## The claim and its premises

**Student:** The claim is that a diffusion-limited deposit thickens as the square root of time, and that the charge of the ion drops out of the thickness. Faraday's law contains that charge. Which premises remove it?

**Lecturer:** Take a flat copper seed layer on a wafer, facing a still bath of 0.05 M CuSO₄ in 1 M H₂SO₄. The reaction is $\mathrm{Cu^{2+}+2e^-\to Cu}$, with $n=2$ electrons per ion. The surface is the plane $x=0$, the liquid fills $x>0$, and the copper ions have the uniform molar concentration $c$ until $t=0$. Their diffusion coefficient $D$ is constant.

"Still" means that the liquid has zero velocity. "Supported" means that we assign the conduction through the bath to the acid and set the migration of the copper ions to zero. At $t=0$ the potential is stepped into the limiting-current regime, defined by the condition that each copper ion reaching the surface is reduced and stays there. In the transport problem we hold the surface at $x=0$.

**Student:** That describes ions in a liquid. How does it give a current and a thickness?

**Lecturer:** Let $J$ be the molar flux into the surface, counted positive toward the electrode, and $\Gamma=\int_0^t J\,dt'$ the amount deposited per area. Let $j$ be the magnitude of the cathodic current density and $F$ the Faraday constant. Assume that copper reduction carries the whole current, and that the metal forms a uniform, pore-free film of molar volume $V_m$. Then the current density and the thickness $h$ are

$$j=nFJ,\qquad h=V_m\Gamma. \tag{1}$$

We shall show by two methods that

$$j=nFc\sqrt{\frac{D}{\pi t}},\qquad h=2cV_m\sqrt{\frac{Dt}{\pi}}. \tag{2}$$

The first is the Cottrell equation and the second is its thickness law. The factor $n$ is absent from $h$ because diffusion fixes the number of arriving ions, and $n$ converts that number into charge.

## First route: the diffusion equation

**Lecturer:** Call the local concentration $C(x,t)$. Fick's law gives the flux $-D\,\partial C/\partial x$ along $+x$, and conservation of ions then gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}, \tag{3}$$

with $C(x,0)=c$, $C(0,t)=0$ for $t>0$, and $C\to c$ as $x\to\infty$. Write

$$C=c\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.$$

**Student:** That looks like a guess. Why should two variables collapse into one?

**Lecturer:** Replace $x$ by $sx$ and $t$ by $s^2t$, for any $s>0$. The equation and its three conditions are unchanged. The uniqueness theorem for bounded solutions of the diffusion equation on a half-line then requires $C(sx,s^2t)=C(x,t)$. Choosing $s$ proportional to $t^{-1/2}$ shows that $C$ is a function of $x/\sqrt t$.

The chain rule gives $\partial C/\partial t=-c\eta f'/(2t)$ and $\partial^2C/\partial x^2=cf''/(4Dt)$, so (3) becomes

$$f''+2\eta f'=0.$$

One integration gives $f'=Ae^{-\eta^2}$. With $f(0)=0$, the condition $f(\infty)=1$ and the Gaussian integral $\int_0^\infty e^{-\eta^2}d\eta=\sqrt\pi/2$ fix $A=2/\sqrt\pi$. Hence

$$C=c\,\operatorname{erf}\eta,\qquad J=D\left.\frac{\partial C}{\partial x}\right|_{x=0}=c\sqrt{\frac{D}{\pi t}}. \tag{4}$$

**Student:** Your flux diverges at $t=0$. How can the thickness be finite?

**Lecturer:** The singularity is integrable:

$$\Gamma=c\sqrt{\frac D\pi}\int_0^t\frac{dt'}{\sqrt{t'}}=2c\sqrt{\frac{Dt}{\pi}}. \tag{5}$$

You can avoid the instant $t=0$ altogether by counting the ions missing from the liquid. With $\operatorname{erfc}=1-\operatorname{erf}$ and $\int_0^\infty\operatorname{erfc}\eta\,d\eta=1/\sqrt\pi$,

$$\int_0^\infty(c-C)\,dx=2c\sqrt{Dt}\int_0^\infty\operatorname{erfc}\eta\,d\eta=2c\sqrt{\frac{Dt}{\pi}}.$$

Putting (4) and (5) into (1) gives (2).

## Second route: counting random walks

**Student:** Both of those counts use the same profile. Can you reach the result without Fick's law and without a differential equation?

**Lecturer:** Put the ions on planes $x=ka$, with $k=1,2,\dots$, each plane initially holding the amount $ca$ per area. In each time interval $\tau$ an ion steps by $+a$ or $-a$ with equal probability, independently of its earlier steps. It is captured on its first arrival at $k=0$. A free walk of $N$ steps lasts $t=N\tau$ and has mean square displacement $Na^2$. We define $D$ by setting this equal to $2Dt$, so that

$$D=\frac{a^2}{2\tau}.$$

Now imagine each walk continued after capture, and let $S$ be its net number of steps toward the electrode after $N$ steps. We need the probability $p_k$ that an ion starting on plane $k$ has touched the electrode.

**Student:** The end point does not settle that. An ion can touch the electrode and, in your continued walk, wander back into the liquid.

**Lecturer:** Count those paths separately. A path ending with $S\ge k$ has touched the electrode. For a path that touches it and ends with $S<k$, reverse each step after the first contact. The new path ends with $S>k$, and the same reversal restores the original. The two sets therefore correspond one to one, and each path has probability $2^{-N}$. Writing $P$ for probability,

$$p_k=P(S\ge k)+P(S\ge k+1).$$

Sum over the starting planes. The sum $\sum_{k\ge1}P(S\ge k)$ counts each positive value of $S$ a total of $S$ times, so by symmetry it equals $\tfrac12\langle|S|\rangle$, where the brackets denote the mean. The second sum is the same but lacks the term $P(S\ge1)$. The mean amount captured is thus

$$\Gamma=ca\sum_{k\ge1}p_k=ca\left[\langle|S|\rangle-P(S\ge1)\right]. \tag{6}$$

**Student:** You still need $\langle|S|\rangle$, and a Gaussian borrowed from the first route would spoil the independence.

**Lecturer:** Binomial coefficients suffice. Take $N=2m$, with $r$ steps toward the electrode, so that $S=2r-2m$. The probability of $S=0$ is

$$u_m=\frac1{4^m}\binom{2m}{m},$$

and symmetry gives $P(S\ge1)=(1-u_m)/2$. Next use

$$(2r-2m)\binom{2m}{r}=2m\left[\binom{2m-1}{r-1}-\binom{2m-1}{r}\right].$$

Summed from $r=m+1$ to $2m$, the right side telescopes to $2m\binom{2m-1}{m}=m\binom{2m}{m}$. Doubling to include negative $S$ and dividing by $4^m$ gives $\langle|S|\rangle=2mu_m$. Equation (6) becomes

$$\Gamma_m=ca\left[\left(2m+\tfrac12\right)u_m-\tfrac12\right]. \tag{7}$$

Since $u_{m+1}=u_m(2m+1)/(2m+2)$, the mean flux over the next two steps is

$$J_m=\frac{\Gamma_{m+1}-\Gamma_m}{2\tau}=\frac{cD}{a}\,\frac{4m+3}{4m+4}\,u_m. \tag{8}$$

Stirling's formula gives $u_m=(\pi m)^{-1/2}[1+O(1/m)]$, and $t=2m\tau$ gives $m=Dt/a^2$. Let $a\to0$ at fixed $D$ and $t$, so that $m\to\infty$. Then

$$J_m\to c\sqrt{\frac{D}{\pi t}},\qquad \Gamma_m\to2c\sqrt{\frac{Dt}{\pi}},$$

and (1) again gives (2).

## A model bath

**Student:** What thickness does that mean for our bath?

**Lecturer:** Assume the round values $D=$ 5 × 10⁻⁶ cm²/s and $V_m=$ 7 cm³/mol, so that the following numbers belong to this model. Define the diffusion-layer width $\delta=\sqrt{\pi Dt}$, for which $J=Dc/\delta$.

| $t$ (s) | $j$ (mA/cm²) | $h$ (nm) | $\delta$ (µm) |
|---|---|---|---|
| 1 | 12.2 | 8.83 | 39.6 |
| 4 | 6.09 | 17.7 | 79.3 |
| 16 | 3.04 | 35.3 | 159 |

Quadrupling the time halves the current and doubles the thickness. Eliminating $D$ from (2) gives $h=2V_m\,jt/(nF)$, twice the thickness that the final current would deposit if it flowed throughout.

## What each route assumes

**Student:** The answers agree, but have you assumed the same thing twice?

**Lecturer:** The routes share the physical setting: a plane surface held fixed, a semi-infinite and initially uniform bath, no flow, no migration, and complete capture from $t=0$ onward. Both use (1), and hence a dense film and a current with no share from side reactions or double-layer charging.

They differ in the description of transport. The first assumes a continuous concentration, Fick's law with constant $D$, and a bounded solution that vanishes at the surface. It needs no picture of how a single ion moves, and it yields the whole profile.

The second assumes unbiased, independent steps of fixed length and duration, capture at first contact, and many steps in the time $t$. It needs no relation between flux and gradient, and it yields the mean deposit.

**Student:** Then why are the two coefficients called $D$ the same quantity?

**Lecturer:** Away from the electrode, the mean concentration of walkers obeys

$$C(x,t+\tau)=\tfrac12\left[C(x+a,t)+C(x-a,t)\right].$$

Expanding to first order in $\tau$ and second order in $a$ gives (3) with $D=a^2/(2\tau)$. The counting did not use this expansion, which serves here to identify the two coefficients.

**Student:** And if the steps stay finite?

**Lecturer:** Then the initial flux is finite. Half of the first plane is captured in the first step, which gives $ca/(2\tau)=cD/a$. For large $m$, (7) gives

$$\Gamma_m=2c\sqrt{\frac{Dt}{\pi}}-\frac{ca}{2}+O\!\left(\frac{ca^2}{\sqrt{Dt}}\right).$$

The leading relative shortfall is $(a/4)\sqrt{\pi/(Dt)}$. For an assumed step of 0.3 nm it is 5.9 × 10⁻⁶ at $t=$ 1 s.

The ratio of the random-walk result to the diffusion result depends only on $m=Dt/a^2$, and is plotted for the deposit (7) and the flux (8) as smooth curves through the integer values of $m$. Both ratios rise toward 1, so the two routes meet when the steps are many. The deposit gets there more slowly than the flux, along the curve $1-\tfrac14\sqrt{\pi/m}$ given by the leading shortfall.

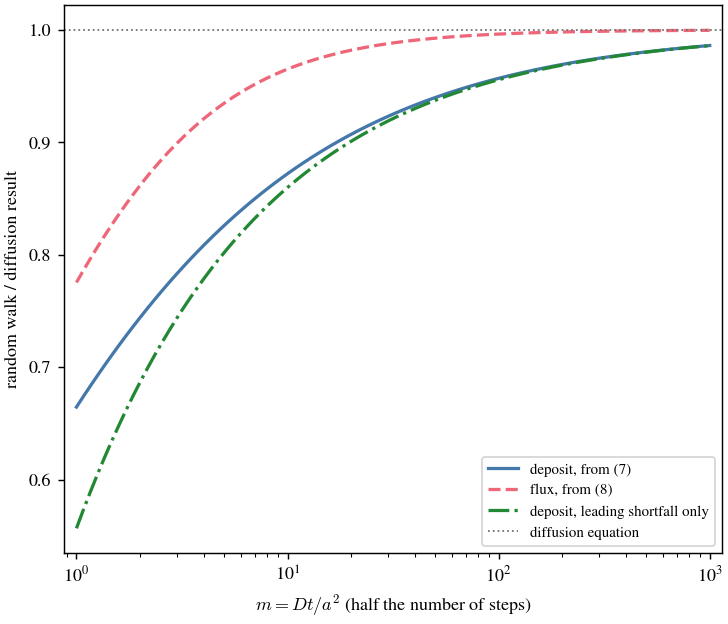

**Student:** One shared premise still troubles me. You calculate a growing film while holding its surface fixed.

**Lecturer:** Then let the surface advance as $h=2\lambda\sqrt{Dt}$, with a constant $\lambda$, into a liquid assumed to stay at rest relative to the wafer. The profile

$$C=c\left[1-\frac{\operatorname{erfc}\eta}{\operatorname{erfc}\lambda}\right]$$

solves (3), vanishes at $x=h$ and tends to $c$ far away. The growth condition $dh/dt=V_mD\,\partial C/\partial x$ at $x=h$ becomes

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda=cV_m.$$

The left side expands as $\sqrt\pi\,\lambda-2\lambda^2+\dots$, so

$$h=2cV_m\sqrt{\frac{Dt}{\pi}}\left[1+\frac{2}{\pi}cV_m+O\!\left((cV_m)^2\right)\right].$$

In our model $cV_m=$ 3.5 × 10⁻⁴, and the motion of the surface raises the thickness by the fraction 2.2 × 10⁻⁴. Under the remaining shared premises, (2) is therefore the leading term for $cV_m\ll1$ and $a\ll\sqrt{Dt}$.